# Valley–orbit splitting of the donor 1s manifold

## Statement

Let a donor nucleus sit on a lattice site of tetrahedral symmetry $T_d$ in a host with six equivalent conduction-band valleys, one on each half-axis $\pm x,\pm y,\pm z$. Each valley supplies one 1s-like donor state of energy $E_0$. Let the matrix element of the Hamiltonian be $-\Delta_g$ between states of opposite valleys and $-\Delta_f$ between states of valleys on perpendicular axes. The six states then form three levels:

$$E(A_1)=E_0-\Delta_g-4\Delta_f,\qquad E(E)=E_0-\Delta_g+2\Delta_f,\qquad E(T_2)=E_0+\Delta_g ,$$

with orbital degeneracies 1, 2 and 3.

If the host has four valleys at the L points instead, with the matrix element $-\Delta$ between any two of them, the levels are

$$E(A_1)=E_0-3\Delta,\qquad E(T_2)=E_0+\Delta ,$$

with degeneracies 1 and 3.

Let $\phi(0)$ be the value of a single-valley state at the nucleus. The density at the nucleus is $6|\phi(0)|^2$ in the $A_1$ state of the six-valley host and $4|\phi(0)|^2$ in that of the four-valley host. It is zero in every $E$ and $T_2$ state of the manifold.

## Premises and conventions

1. The Hamiltonian $H$ acts on one electron, contains no spin-dependent term, and is invariant under the operations of $T_d$ about the nucleus, which is the origin. Degeneracies are orbital; spin doubles each of them.
2. $H$ is restricted to the space spanned by the valley states $|j\rangle$, whose wave functions $\phi_j(\mathbf r)$ are continuous at the origin.
3. The valley states are orthonormal, and an operation $g$ of $T_d$ permutes them without phase factors: $g|j\rangle=|gj\rangle$. In particular, a valley state is unchanged by the operations that keep its valley in place.
4. Energies are measured from the conduction-band edge, so a bound state has negative energy.

Orthonormality costs no generality for linearly independent valley states that obey the permutation rule. Their overlap matrix $S$ satisfies $S_{gi,gj}=S_{ij}$, hence it commutes with all the permutations. So does $S^{-1/2}$. The states $\sum_i (S^{-1/2})_{ij}|i\rangle$ are therefore orthonormal and are permuted in the same way.

The permutation rule fixes the relative phases, and with them the signs of the couplings. It also makes all valley states equal at the nucleus. The origin is fixed by every $g$, so

$$\phi_{gj}(0)=(g\phi_j)(0)=\phi_j(g^{-1}0)=\phi_j(0)\equiv\phi(0).$$

In the order $+x,-x,+y,-y,+z,-z$, a set of normalised eigenvectors is

| Level | Coefficients |
|---|---|
| $A_1$ | $(1,1,1,1,1,1)/\sqrt6$ |
| $E$ | $(1,1,-1,-1,0,0)/2$ and $(-1,-1,-1,-1,2,2)/\sqrt{12}$ |
| $T_2$ | $(1,-1,0,0,0,0)/\sqrt2$, $(0,0,1,-1,0,0)/\sqrt2$ and $(0,0,0,0,1,-1)/\sqrt2$ |

## Consequences

**Spacings.** Subtraction of the six-valley energies gives

$$E(E)-E(A_1)=6\Delta_f,\qquad E(T_2)-E(A_1)=2\Delta_g+4\Delta_f,\qquad E(E)-E(T_2)=2(\Delta_f-\Delta_g).$$

The $A_1$ level lies below both others exactly when $\Delta_f>0$ and $\Delta_g+2\Delta_f>0$. The $T_2$ level lies below the $E$ level exactly when $\Delta_f>\Delta_g$.

**Couplings from levels.** The first two spacings can be inverted:

$$\Delta_f=\frac{E(E)-E(A_1)}{6},\qquad \Delta_g=\frac{E(T_2)-E(A_1)}{2}-\frac{E(E)-E(A_1)}{3}.$$

The mean energy, weighted by degeneracy, returns the remaining parameter:

$$E_0=\frac{E(A_1)+2E(E)+3E(T_2)}{6}.$$

**Contact potential.** Let a term $-U\delta(\mathbf r)$ be added to a Hamiltonian whose six valley states are uncoupled and have energy $\epsilon$. Each element of the $6\times6$ matrix, diagonal ones included, receives $-\Delta$ with $\Delta=U|\phi(0)|^2$. Thus $E_0=\epsilon-\Delta$ and $\Delta_g=\Delta_f=\Delta$. The formulas give $E(A_1)=\epsilon-6\Delta$ and $E(E)=E(T_2)=\epsilon$. The five states that vanish at the nucleus do not respond to a potential concentrated there.

## Values for a model of Bi in Si

The model places a Bi donor on a lattice site of Si and gives the host six valleys on the cubic axes. The single-valley level is taken as that of a hydrogenic donor with an isotropic effective mass $m^*$:

$$E_0=-\frac{m^*}{m_e}\,\frac{\mathrm{Ry}}{\varepsilon^2},$$

where $\mathrm{Ry}$ is the Rydberg energy and $\varepsilon$ the static dielectric constant. The compiled value for Si is $\varepsilon=$ 11.7 at 300 K (Ioffe Institute). The remaining parameters are assumed: $m^*/m_e=$ 0.3, $\Delta_g=$ 6 meV and $\Delta_f=$ 7 meV. The energies below are therefore those of the model.

The single-valley level is $E_0=$ −29.8 meV. The couplings split it as follows.

| Level | Degeneracy | Energy (meV) | Density at nucleus |
|---|---|---|---|
| $A_1$ | 1 | −63.8 | $6\lvert\phi(0)\rvert^2$ |
| $T_2$ | 3 | −23.8 | 0 |
| $E$ | 2 | −21.8 | 0 |

The $T_2$ level lies 40 meV above $A_1$, and the $E$ level lies 42 meV above $A_1$.

The $E$ level rises through the $T_2$ level at $\Delta_f=\Delta_g$. The plot shows the three energies of the model against $\Delta_f$, with $\Delta_g=$ 6 meV and $E_0=$ −29.8 meV held fixed.

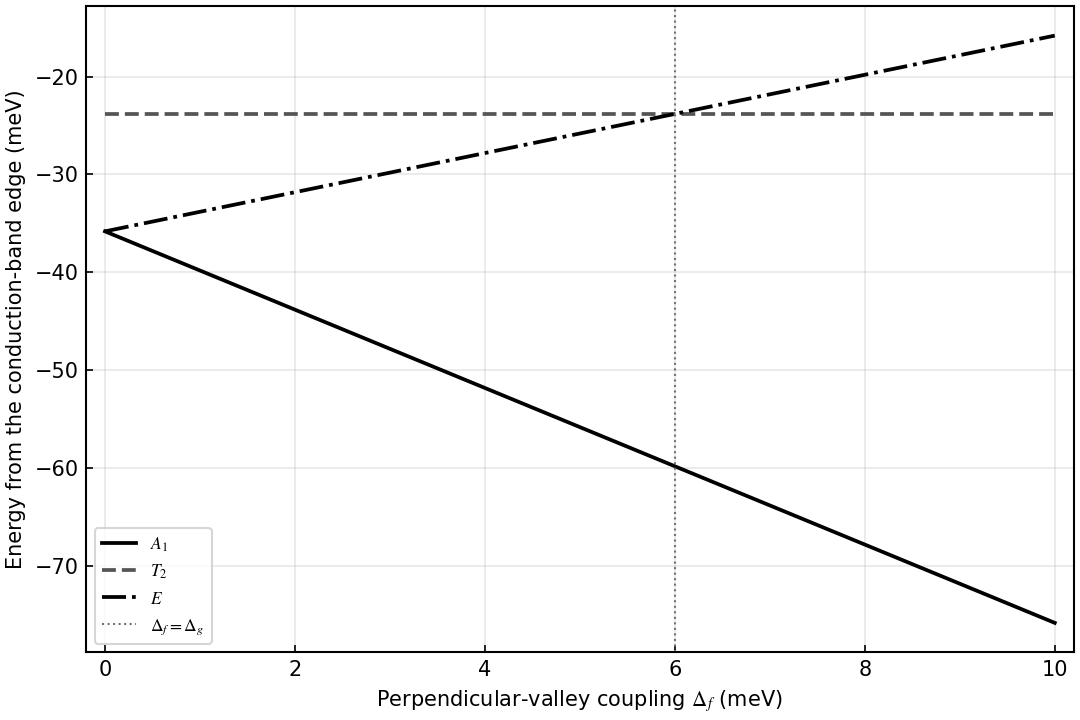

For one electron known to be in this manifold and in thermal equilibrium at temperature $T$, the probability of the $A_1$ level is

$$p=\frac{1}{1+2e^{-6\Delta_f/k_BT}+3e^{-(2\Delta_g+4\Delta_f)/k_BT}} .$$

The spin factor is common to all levels and cancels. Since the other levels contribute no density at the nucleus, the thermal mean there is $6p\,|\phi(0)|^2$. With temperature-independent couplings, the model gives $p=$ 0.989 at 77 K and $p=$ 0.492 at 300 K. The mean density, in units of $|\phi(0)|^2$, is 5.94 at the lower temperature and 2.95 at the higher one. In the formal limit $k_BT\to\infty$ within the manifold, $p\to1/6$ and the mean density returns to the single-valley value.

## First derivation: site symmetry

### The form of the matrix

Invariance of $H$ under $T_d$ means $H_{gi,gj}=H_{ij}$ for every operation $g$. Matrix elements are therefore equal whenever an operation carries one pair of valleys into the other.

*Diagonal elements.* The group carries any valley into any other, so all diagonal elements have one value, $E_0$.

*Opposite valleys.* The operation that carries $+z$ into a valley $j$ also carries $-z$ into the valley opposite to $j$. All these elements are therefore equal. The twofold rotation $(x,y,z)\to(x,-y,-z)$ exchanges $+z$ and $-z$, so $H_{+z,-z}=H_{-z,+z}$. Hermiticity makes the second element the complex conjugate of the first. The common value is thus real and is written $-\Delta_g$.

*Perpendicular valleys.* Four operations keep $+z$ in place:

- the identity;
- the rotation $(x,y,z)\to(-x,-y,z)$;
- the reflection $(x,y,z)\to(y,x,z)$;
- the reflection $(x,y,z)\to(-y,-x,z)$.

They carry $+x$ into $+x$, $-x$, $+y$ and $-y$ respectively. Hence $+z$ couples equally to all four perpendicular valleys. Since $+z$ can be carried into any valley, one value serves all perpendicular pairs. The reflection $(x,y,z)\to(y,x,z)$ exchanges $+x$ and $+y$, so this value is real by the same argument. It is written $-\Delta_f$.

### The symmetry species

The character of the permutation representation is the number of valleys that an operation leaves in place. A threefold rotation about a cube diagonal moves all six. A twofold rotation about a cubic axis keeps the two valleys on that axis. A fourfold rotation–reflection moves all six, and a diagonal reflection keeps two. The character table of $T_d$, with this row added, reads

| | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |
| six valleys | 6 | 0 | 2 | 0 | 2 |

The number of times a species occurs is the sum over classes of (class size) × (species character) × (valley character), divided by the group order 24. For the species that occur,

$$n_{A_1}=\frac{6+6+12}{24}=1,\qquad n_E=\frac{12+12}{24}=1,\qquad n_{T_2}=\frac{18-6+12}{24}=1 .$$

For the others, $n_{A_2}=(6+6-12)/24=0$ and $n_{T_1}=(18-6-12)/24=0$. The dimensions $1+2+3$ account for all six states.

Each species occurs once. By Schur's lemma $H$ acts on each of the three subspaces as multiplication by a number. That number can be read from one component of $H\mathbf v$ for any one vector $\mathbf v$ of the subspace.

### The energies

The uniform vector $(1,1,1,1,1,1)$ is invariant under all permutations and belongs to $A_1$. Each component of $H\mathbf v$ is a row sum: one diagonal element, one opposite coupling and four perpendicular couplings. Thus

$$E(A_1)=E_0-\Delta_g-4\Delta_f .$$

The three differences such as $|{+x}\rangle-|{-x}\rangle$ transform like the coordinates $x,y,z$, which belong to $T_2$. For $\mathbf v=(1,-1,0,0,0,0)$ the first component of $H\mathbf v$ is $E_0-\Delta_g(-1)$, so

$$E(T_2)=E_0+\Delta_g .$$

The vectors orthogonal to these four have equal coefficients on opposite valleys and total coefficient zero. They form the remaining two-dimensional species $E$. For $\mathbf v=(1,1,-1,-1,0,0)$ the first component of $H\mathbf v$ is $E_0-\Delta_g-\Delta_f(-1-1+0+0)$, so

$$E(E)=E_0-\Delta_g+2\Delta_f .$$

### The nucleus

Let $\Psi$ belong to $E$ or $T_2$. The average of $g\Psi$ over the 24 operations is the projection of $\Psi$ on $A_1$, which is zero. At the origin $(g\Psi)(0)=\Psi(0)$ for each $g$, so the same average equals $\Psi(0)$. Hence $\Psi(0)=0$. The normalised $A_1$ state has the value $6\phi(0)/\sqrt6=\sqrt6\,\phi(0)$, and its density is $6|\phi(0)|^2$.

### Four L valleys

The wave vectors $\mathbf k$ and $-\mathbf k$ at an L point differ by a reciprocal lattice vector, so each of the four cube diagonals counts as one valley. The threefold rotations about one diagonal permute the other three cyclically, which makes their couplings to it equal. A twofold rotation about a cubic axis exchanges the diagonals in pairs, and for any two diagonals one such rotation exchanges them. The common coupling is therefore real and is written $-\Delta$.

The numbers of diagonals kept in place are $4,1,0,0,2$ in the class order of the table. The reduction formula gives

$$n_{A_1}=\frac{4+8+12}{24}=1,\qquad n_{T_2}=\frac{12+12}{24}=1 ,$$

and these species fill the four dimensions. The uniform vector gives the row sum $E_0-3\Delta$. The vector $(1,-1,0,0)$ is orthogonal to it, belongs to $T_2$, and gives $E_0+\Delta$. The averaging argument at the nucleus holds unchanged, and the $A_1$ value is $4\phi(0)/\sqrt4=2\phi(0)$.

## Second derivation: poles of the resolvent

### Equations for one column

This route starts from the coupling pattern and uses no representation theory. Define the resolvent $G(\mathcal E)=(\mathcal E-H)^{-1}$ for $\mathcal E$ different from every eigenvalue. If $P_n$ projects on the level $E_n$,

$$G(\mathcal E)=\sum_n\frac{P_n}{\mathcal E-E_n}.$$

The poles of $G$ are the levels, and the residues are the projectors.

Take the column of $G$ that belongs to valley $+z$. Seek it with the value $a$ on $+z$, $b$ on $-z$, and $c$ on each of the four perpendicular valleys. With $\epsilon=\mathcal E-E_0$, the six equations $(\mathcal E-H)G=1$ reduce to three:

$$\epsilon a+\Delta_g b+4\Delta_f c=1,$$
$$\Delta_g a+\epsilon b+4\Delta_f c=0,$$
$$\Delta_f(a+b)+(\epsilon+\Delta_g+2\Delta_f)c=0 .$$

In the third line, a valley such as $+x$ couples to $\pm z$, to its opposite $-x$, and to $\pm y$. Since $\mathcal E-H$ is invertible, a solution of this form is the unique solution.

### Solution

The difference of the first two equations gives

$$a-b=\frac{1}{\epsilon-\Delta_g}.$$

For the sum, set $s=a+b$ and $u=\epsilon+\Delta_g$. Then

$$us+8\Delta_f c=1,\qquad \Delta_f s+(u+2\Delta_f)c=0 .$$

The determinant of this pair is $u^2+2\Delta_f u-8\Delta_f^2=(u+4\Delta_f)(u-2\Delta_f)$. Hence

$$s=\frac{u+2\Delta_f}{(u+4\Delta_f)(u-2\Delta_f)},\qquad c=\frac{-\Delta_f}{(u+4\Delta_f)(u-2\Delta_f)} .$$

Partial fractions give

$$s=\frac{1/3}{u+4\Delta_f}+\frac{2/3}{u-2\Delta_f}.$$

With $a=\tfrac12\left[s+(a-b)\right]$ the diagonal element is

$$a=\frac{1/6}{\epsilon+\Delta_g+4\Delta_f}+\frac{1/3}{\epsilon+\Delta_g-2\Delta_f}+\frac{1/2}{\epsilon-\Delta_g}.$$

### Levels and degeneracies

The poles lie at

$$\mathcal E=E_0-\Delta_g-4\Delta_f,\qquad \mathcal E=E_0-\Delta_g+2\Delta_f,\qquad \mathcal E=E_0+\Delta_g .$$

The same calculation applies to each valley, so all six diagonal elements of a projector equal the residue of $a$. The degeneracy is the trace of the projector, six times that residue: 1, 2 and 3. The total is 6, so no level is missing.

Reading the three degeneracies from separate residues presupposes three distinct poles. When two coincide, the energies still hold, because the eigenvalues, counted with multiplicity, depend continuously on the matrix elements.

### The nucleus

The resolvent between the nucleus and itself is

$$\sum_{ij}\phi_i(0)\,G_{ij}\,\phi_j(0)^*=6|\phi(0)|^2(a+b+4c),$$

since all columns have the same sum. From the solution,

$$a+b+4c=\frac{u+2\Delta_f-4\Delta_f}{(u+4\Delta_f)(u-2\Delta_f)}=\frac{1}{u+4\Delta_f}=\frac{1}{\mathcal E-E(A_1)} .$$

By the spectral form, the residue at each pole is the sum of the densities $|\Psi(0)|^2$ over an orthonormal set of states of that level. The residue is $6|\phi(0)|^2$ at the nondegenerate level and zero at the other two. A sum of non-negative terms vanishes only when each term does, so all states of those two levels vanish at the nucleus. At coincident poles, the eigenvectors listed above remain valid and their coefficient sums give the same result.

### Four L valleys

Let the column have the value $a$ on its own valley and $c$ on the other three. Then

$$\epsilon a+3\Delta c=1,\qquad \Delta a+(\epsilon+2\Delta)c=0 ,$$

and

$$a=\frac{\epsilon+2\Delta}{(\epsilon+3\Delta)(\epsilon-\Delta)}=\frac{1/4}{\epsilon+3\Delta}+\frac{3/4}{\epsilon-\Delta}.$$

The levels are $E_0-3\Delta$ and $E_0+\Delta$. Four times the residues gives the degeneracies 1 and 3. The column sum is $a+3c=1/(\epsilon+3\Delta)$, so the density at the nucleus belongs to the lower level if $\Delta>0$, and in either case to the nondegenerate one.

## What each route assumes

**Both routes** assume a one-electron Hamiltonian without spin-dependent terms, restricted to one orthonormal state per valley. For the statement about the nucleus, both use valley states that are continuous and equal there.

**The symmetry route** assumes invariance of $H$ under $T_d$ and the phase-free permutation of the valley states. From these it derives the number of independent couplings, their reality and the labels $A_1$, $E$ and $T_2$. It uses character orthogonality and Schur's lemma.

**The resolvent route** assumes the coupling pattern itself: equal diagonal elements and real couplings $-\Delta_g$ and $-\Delta_f$, or $-\Delta$ for the L valleys. It needs neither the origin of that pattern nor any symmetry operation. It derives the energies and degeneracies together from poles and residues. The labels $E$ and $T_2$ then serve as names for the twofold and threefold levels; their meaning as symmetry species comes from the first route.